# Drift capture by an attractive point trap: limits and scaling

## 1. Premises and result

- Fixed point trap of charge $+q$ at the origin of an infinite uniform dielectric of permittivity $\varepsilon$. Carriers are electrons, charge $-q$, with $q>0$.
- Far from the trap the electrons drift along $+\hat z$ in a field of magnitude $F$. Mobility $\mu$ is constant.
- Carrier density far upstream is $n$, and the carriers' own space charge is left out.
- An electron that reaches the trap is captured. The trap is charged until then.
- Cross-section convention: captured electrons per unit time $=\sigma\,n\mu F$. Rate coefficient: $k=\sigma\mu F$.

Drift velocity, with $r$ the distance from the trap:

$$\mathbf v=\mu F\left(\hat z-\frac{r_0^2}{r^2}\,\hat r\right),\qquad r_0^2=\frac{q}{4\pi\varepsilon F}.$$

Away from the origin $\nabla\cdot\mathbf v=0$. Steady continuity, $\nabla\cdot(n\mathbf v)=0$, then keeps the density constant along each streamline. If every streamline that ends on the trap starts far upstream (shown in section 3), the density on it is $n$. The uniform part of $\mathbf v$ has no net flux through a closed surface, so the inflow is $n\mu F\cdot4\pi r_0^2$. Hence

$$\boxed{\sigma=4\pi r_0^2=\frac{q}{\varepsilon F}},\qquad k=\frac{\mu q}{\varepsilon}.$$

The upstream capture area is a disc of radius $2r_0$. The mobility cancels in $\sigma$ and stays in $k$.

**Model for the numbers.** A storage nitride with an assumed relative permittivity of 7; the point charge stands for a positive silicon dangling bond. Field 10⁶ V/cm, temperature 300 K. Then

- $\sigma$ = 2.59 × 10⁻¹³ cm²,
- $r_0$ = 1.43 nm, disc radius $2r_0$ = 2.87 nm.

## 2. Dimensional analysis

With drift alone, the trap enters the velocity through $q/\varepsilon$. Use volt, metre and second as base units.

| Quantity | Unit |
|---|---|
| $\sigma$ | m² |
| $q/\varepsilon$ | V m |
| $F$ | V/m |
| $\mu$ | m²/(V s) |

The second occurs in $\mu$ alone, so $\mu$ cannot enter $\sigma$. One dimensionless group is left, $\sigma\varepsilon F/q$, and it must be a constant. Section 1 gives the constant as 1.

Each further premise adds a length, and with it a group:

| Added premise | Length | Group |
|---|---|---|
| finite capture radius | $a$ | $c=r_0^2/a^2$ |
| diffusion at temperature $T$ | $r_c=q^2/(4\pi\varepsilon k_BT)$ | $r_c/a$ |
| carrier inertia, mass $m$ | $\tau\mu F$, with $\tau=m\mu/q$ | $S=\tau\mu F/r_0$ |
| start plane at finite distance | $L$ | $L/r_0$ |
| sheet of $N_s$ traps per area | $N_s^{-1/2}$ | $s=N_s\sigma$ |

## 3. Capture radius, field and trap charge

Let a sphere of radius $a$ absorb every electron that touches it. Allow a trap charge $Zq$ of either sign and set

$$\kappa=\frac{Zq}{4\pi\varepsilon F},\qquad c=\frac{\kappa}{a^2}.$$

For $Z=1$, $\kappa=r_0^2$. The radial velocity at the surface is $\mu F(\cos\theta-c)$, with $\theta$ measured from $+\hat z$. Inflow needs $\cos\theta<c$.

**Where the inflow comes from.** Define $g=z-\kappa/r$. The velocity field gives

$$r\dot r=\mu F\,g,\qquad \dot g=\mu F\left(1-\frac{\kappa^2}{r^4}\right).$$

- For $r^2>|\kappa|$, $g$ grows along the motion. An electron that enters has $g<0$ at entry, hence $g<0$ at all earlier times. Followed backwards, $r$ grows and $g\to-\infty$. Since $\kappa/r$ stays bounded, $z\to-\infty$: the electron came from far upstream.
- For $\kappa>0$ and $r^2<\kappa$, $\dot r<0$ in every direction. Followed backwards, the electron reaches the sphere $r=\sqrt\kappa$, where $g\le0$, and the first case takes over. The one exception is the axial line from the stagnation point at $z=\sqrt\kappa$, which carries no flux.

So every inflowing electron arrives with density $n$.

**Flux.** With $u=\cos\theta$, for $|c|<1$:

$$\sigma=2\pi a^2\int_{-1}^{c}(c-u)\,du=\pi a^2(1+c)^2.$$

For $c\ge1$ the whole surface takes inflow and the integral runs to $u=1$, which gives $4\pi a^2c$. For $c\le-1$ there is no inflow. Together:

$$\sigma=\begin{cases}0,&c\le-1\\ \pi a^2(1+c)^2,&-1<c<1\\ 4\pi a^2c=Zq/(\varepsilon F),&c\ge1.\end{cases}$$

**Regimes for $Z=1$.**

- Small $a$ or low field, $a\le r_0$: the point result holds with no correction in $a$.
- Large $a$ or high field, $a\gg r_0$: $\sigma=\pi a^2+2\pi r_0^2+\pi r_0^4/a^2$. The leading correction to the geometric area is $q/(2\varepsilon F)$, half the point-trap value.
- Regime boundary, $a=r_0$: $F_a=q/(4\pi\varepsilon a^2)$. Value and slope in $c$ agree on both sides, and the second derivative jumps.
- The leading laws $4\pi a^2c$ and $\pi a^2$ cross at $c=1/4$, or $F=4F_a$. There the full result is $25/16$ of either.

**Regimes in charge.**

- $|Z|$ small: $\sigma=\pi a^2(1+2c)$ to first order. Attraction and repulsion shift the geometric area by equal and opposite amounts.
- $Z$ positive with $c\ge1$: $\sigma$ is proportional to $Z$.
- Repulsive threshold $c=-1$: $\sigma$ vanishes quadratically in $1+c$.

For an assumed capture radius of 0.4 nm, $F_a$ = 1.29 × 10⁷ V/cm. At the given field $c$ = 12.9, inside the point regime.

The plot below shows $\sigma$ against field for $Z=1$, $a$ = 0.4 nm and relative permittivity 7, with drift alone and no inertia. The full result coincides with the point-trap law up to $F_a$, then lies above it and levels off towards the geometric area. The two limiting laws cross at $4F_a$, where the full result lies above both.

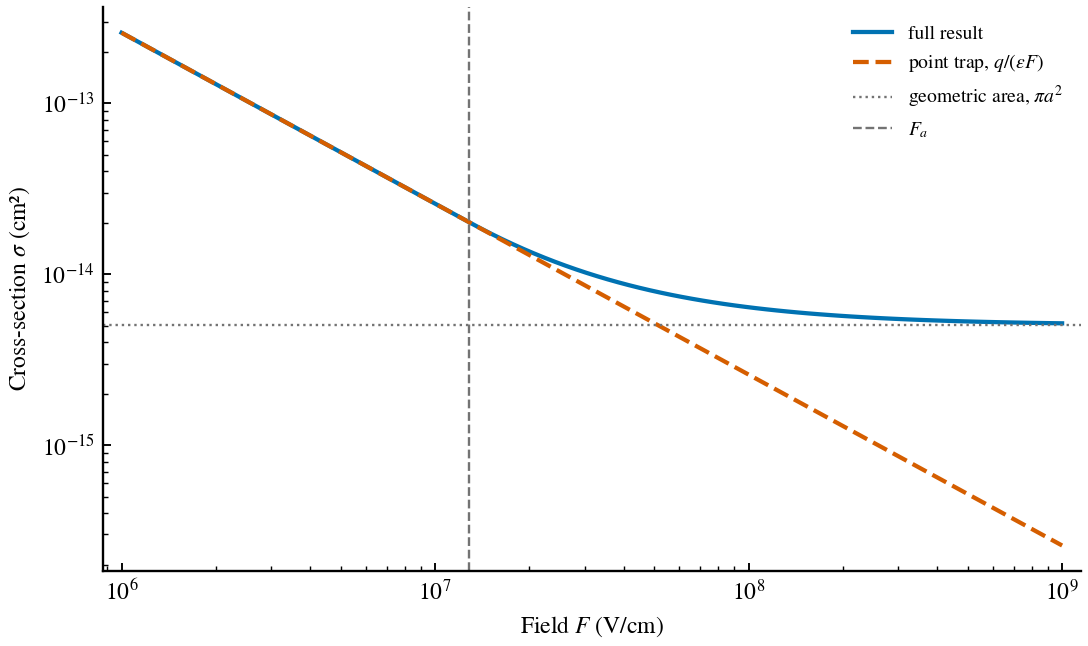

| Field (V/cm) | $c$ | $\sigma$ (cm²) |
|---|---|---|
| 1.00 × 10⁵ | 129 | 2.59 × 10⁻¹² |
| 10⁶ | 12.9 | 2.59 × 10⁻¹³ |
| 1.29 × 10⁷ | 1 | 2.01 × 10⁻¹⁴ |
| 5.14 × 10⁷ | 1/4 | 7.85 × 10⁻¹⁵ |

## 4. Temperature and diffusion

Add a diffusion current with constant $D=\mu k_BT/q$. Two lengths describe its strength:

$$r_c=\frac{q^2}{4\pi\varepsilon k_BT},\qquad \ell_T=\frac{k_BT}{qF},\qquad r_c\,\ell_T=r_0^2.$$

The three lengths coincide at $F_T=k_BT/(qr_c)=4\pi\varepsilon(k_BT)^2/q^3$. Above $F_T$, $\ell_T<r_0<r_c$; below it the order is reversed.

In the model $r_c$ = 7.96 nm, $\ell_T$ = 0.259 nm and $F_T$ = 3.25 × 10⁴ V/cm.

**Weak diffusion, $a<r_0$.** Expand the density outside the surface layer as $n_0+Dn_1+D^2n_2+\dots$. The equation $\mathbf v\cdot\nabla n=D\nabla^2n$ gives

$$\mathbf v\cdot\nabla n_0=0,\qquad \mathbf v\cdot\nabla n_j=\nabla^2n_{j-1}\quad(j\ge1).$$

With uniform density upstream, $n_0=n$ and all later terms vanish. The expansion therefore gives no correction to $\sigma$ in any power of $D$.

The absorbing condition, zero density at $r=a$, is met in a thin layer. There the local radial balance gives $n\left[1-e^{-(r-a)/\delta}\right]$ with

$$\delta=\frac{D}{\mu F(c-\cos\theta)}\le\frac{\ell_T}{c-1}.$$

In the model the upper value is 0.0218 nm, smaller than $a$. For $c\gg1$, $\delta\approx a^2/r_c$, so the layer is thin when $a\ll r_c$.

**Zero field.** The inward flux through each sphere is the same:

$$4\pi D\left(r^2\frac{dn(r)}{dr}+r_c\,n(r)\right)=k\,n.$$

With $n(a)=0$ and $n(\infty)=n$ the solution is

$$\frac{n(r)}{n}=\frac{1-e^{r_c/r-r_c/a}}{1-e^{-r_c/a}},\qquad k=\frac{\mu q}{\varepsilon}\,\frac{1}{1-e^{-r_c/a}}.$$

The prefactor follows from $4\pi Dr_c=\mu q/\varepsilon$.

- Cold or small trap, $r_c\gg a$: $k=(\mu q/\varepsilon)(1+e^{-r_c/a})$ to leading order.
- Hot or large trap, $r_c\ll a$: $k=4\pi Da\left(1+r_c/2a\right)$ to leading order.
- Crossover: $r_c=a$, or $k_BT=q^2/(4\pi\varepsilon a)$.

In the model $r_c/a$ = 19.9, and the zero-field correction $e^{-r_c/a}$ is 2.29 × 10⁻⁹.

**Consequence.** For $a\ll r_c$ the rate coefficient at zero field equals the drift value $\mu q/\varepsilon$. The divergence of $\sigma$ as $F\to0$ comes from dividing a finite $k$ by the vanishing drift speed.

**Change of convention.** If the rate is written $\sigma_{\rm th}v_{\rm th}n$ with $v_{\rm th}=\sqrt{8k_BT/\pi m}$, then $\sigma_{\rm th}=\mu q/(\varepsilon v_{\rm th})$. This quantity depends on mobility and not on field. For an assumed mobility of 1 cm²/(V s) and an assumed carrier mass of 0.5 free-electron masses:

- $k$ = 2.59 × 10⁻⁷ cm³/s,
- $\sigma_{\rm th}$ = 1.70 × 10⁻¹⁴ cm².

## 5. Mobility and mass

Mobility returns to $\sigma$ through inertia. Take linear friction:

$$m\dot{\mathbf v}=\frac{q}{\mu}(\mathbf u-\mathbf v),$$

where $\mathbf u$ is the drift velocity of section 1. To first order in $\tau=m\mu/q$,

$$\mathbf v=\mathbf u-\tau(\mathbf u\cdot\nabla)\mathbf u=\mathbf u-\tau\nabla\frac{u^2}{2}.$$

The last form uses $\nabla\times\mathbf u=0$. Electrons inside the surface that separates captured from passing paths are taken as captured.

**Separating surface.** Measure lengths in $r_0$ and velocities in $\mu F$, so that $\tau$ becomes $S$. With $\rho$ the distance from the axis, the stream function of $\mathbf u$ is

$$\Psi=\frac{\rho^2}{2}+\cos\theta.$$

The stagnation point $r=1$, $\theta=0$ has $\Psi=1$. The separating surface is therefore $\rho=2\sin(\theta/2)$, or $r=1/\cos(\theta/2)$. Far upstream $\cos\theta\to-1$ and $\rho\to2$, the disc of section 1.

**Shift by inertia.** Along the corrected path $\dot\Psi=-S\,\nabla(u^2/2)\cdot\nabla\Psi$. The velocity field gives

$$\nabla\frac{u^2}{2}\cdot\nabla\Psi=3\sin^2\theta\left(\frac{\cos\theta}{r^2}-\frac1{r^4}\right).$$

The stagnation point stays in place, because $\nabla(u^2/2)=0$ where $\mathbf u=0$. On the separating surface $dt=-r\,d\theta/\sin\theta$, with $\theta$ running from $\pi$ to 0. The upstream value is then $\Psi=1+SI$ with

$$I=3\int_0^\pi\sin\theta\left(\cos\theta\cos\frac\theta2-\cos^3\frac\theta2\right)d\theta.$$

Put $p=\cos(\theta/2)$, so $\cos\theta=2p^2-1$ and $\sin\theta\,d\theta=-4p\,dp$:

$$I=12\int_0^1(p^4-p^2)\,dp=-\frac85.$$

Upstream $\rho^2/2=1+\Psi=2-8S/5$. In ordinary units

$$\sigma=\frac{q}{\varepsilon F}\left(1-\frac45S\right),\qquad S=\frac{m\mu^2F}{q\,r_0}\propto m\,\mu^2F^{3/2}\varepsilon^{1/2}.$$

- Small $S$: inertia opposes the inward bend of the path and lowers $\sigma$.
- Crossover $S=1$: the expansion parameter is no longer small. The field there is $F_S=F\,S^{-2/3}$, with $S$ taken at $F$.
- Large $S$: the drift premise fails around $r_0$, and the present formula gives no cross-section.

In the model $S$ = 0.00198. The relative decrease of $\sigma$ is 0.159 %, and $F_S$ = 6.34 × 10⁷ V/cm, larger than $F_a$.

## 6. Distance to the start plane

Cut the capture tube at a plane a distance $L$ upstream of the trap. Its radius there is $\rho_L$. The uniform flow carries $\pi\rho_L^2$ through the disc, in units of $\mu F$. The Coulomb flow adds $r_0^2$ times the solid angle seen from the trap. Their sum is the captured flux:

$$\pi\rho_L^2+2\pi r_0^2\left(1-\frac{L}{\sqrt{L^2+\rho_L^2}}\right)=4\pi r_0^2.$$

With $x=L/r_0$ and $y=\rho_L^2/r_0^2$ this becomes $(y-2)^2=x^2(4-y)$. The root with $y\ge2$ is

$$y=\tfrac12\left(4-x^2+x\sqrt{x^2+8}\right).$$

- Far plane, $L\gg r_0$: $\pi\rho_L^2=4\pi r_0^2\left(1-r_0^2/L^2\right)$ to leading order.
- Near plane, $L\ll r_0$: $\pi\rho_L^2=2\pi r_0^2\left(1+L/(\sqrt2\,r_0)\right)$ to leading order.
- Crossover $L=r_0$: $y=3$, midway between the limits 2 and 4.

The tube narrows towards the trap while the flow through it speeds up. The captured flux, and with it $\sigma$, is unchanged.

For an assumed distance of 5 nm the tube area is 2.42 × 10⁻¹³ cm², a fraction 0.937 of $\sigma$. The leading formula gives the fraction 0.918.

## 7. Many traps

Put $N_s$ positive point traps per unit area into a layer, in a laterally periodic arrangement. Upstream of the layer the drift field is $F$. Gauss's law gives the field beyond it:

$$F'=F-\frac{qN_s}{\varepsilon}=F(1-s),\qquad s=N_s\sigma=\frac{qN_s}{\varepsilon F}.$$

**Sparse layer, $s<1$.** Carriers leave on the far side. Streamlines follow the gradient of a potential, so none closes on itself, and the upstream side is the one source. The density is $n$ on all of them. The captured fraction is the loss of flux:

$$f=\frac{n\mu F-n\mu F'}{n\mu F}=s.$$

**Dense layer, $s\ge1$.** No outflow is left on the far side, so $f=1$.

Hence $f=\min(1,s)$, with the crossover at $N_s=\varepsilon F/q=1/\sigma$. At that density the charge of the layer cancels the field behind it.

**Comparison with independent discs.** Discs of area $\sigma$ placed at random would cover the fraction $1-e^{-s}=s-s^2/2+\dots$. Capture tubes do not overlap, because streamlines do not cross, and the term $-s^2/2$ is absent.

**Choice of field.** With the mean field $F_m=(F+F')/2$ and $s_m=qN_s/(\varepsilon F_m)$, the same result reads $f=s_m/(1+s_m/2)$ for $s_m<2$. A correction $-s_m^2/2$ appears through the choice of reference field alone.

For an assumed density of 10¹² cm⁻² and the given field upstream:

- captured fraction $f$ = 0.259,
- independent discs: 0.228,
- field behind the layer: 7.41 × 10⁵ V/cm,
- crossover density: 3.87 × 10¹² cm⁻².

## 8. Map of the regimes

Exponents in the point regime, $Z=1$:

| Quantity | $F$ | $\varepsilon$ | $\mu$ | $T$ at fixed $\mu$ |
|---|---|---|---|---|
| $\sigma$ | $-1$ | $-1$ | 0 | 0 |
| $r_0$ | $-1/2$ | $-1/2$ | 0 | 0 |
| $k$ | 0 | $-1$ | 1 | 0 |

Field scales of the model, in ascending order:

| Scale | Condition | Field (V/cm) |
|---|---|---|
| $F_T$ | $r_0=r_c=\ell_T$ | 3.25 × 10⁴ |
| given field | | 10⁶ |
| $F_a$ | $r_0=a$ | 1.29 × 10⁷ |
| $F_S$ | $S=1$ | 6.34 × 10⁷ |

The given field lies between $F_T$ and $F_a$. There $\sigma=q/(\varepsilon F)$ carries no correction from the capture radius, none in powers of $D$, and the factor $1-4S/5$ from inertia.